The purple curve drops fast, then levels off near 0.38. My first reading was that 62% of the electron has escaped into the crystal. But the green curve goes to almost nothing, so something must be holding the electron in the other two cases, and I should ask how much it holds.

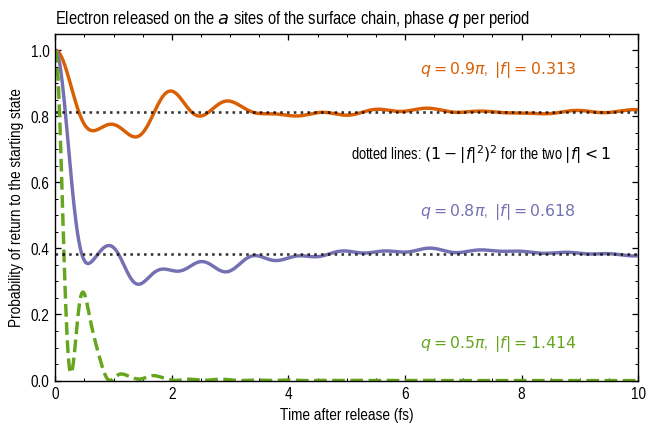

This is a one-electron model of a half-infinite honeycomb lattice with a zigzag edge and round parameters, not a particular material. A state can live on the $a$ sites alone if the bonds reaching each $b$ site cancel. That fixes the amplitude ratio from one chain to the next inward at $|f|=2\cos(q/2)$. For $|f|<1$ the state is bound to the edge, with a share $1-|f|^2$ of its weight on the surface chain. For green it would grow inward, so there is no bound state.

Quick sum for purple: $1-0.618^2=0.618$. So the release puts 62% into the bound state, and only 38% escapes. Finding the electron back at the start costs the same factor again: $0.618^2=0.382$, the dotted line.

So my first reading was wrong. The missing 62% is 38% escaped plus 24% still bound, but sitting on deeper chains. A plateau in return probability isn't the trapped fraction; its square root is.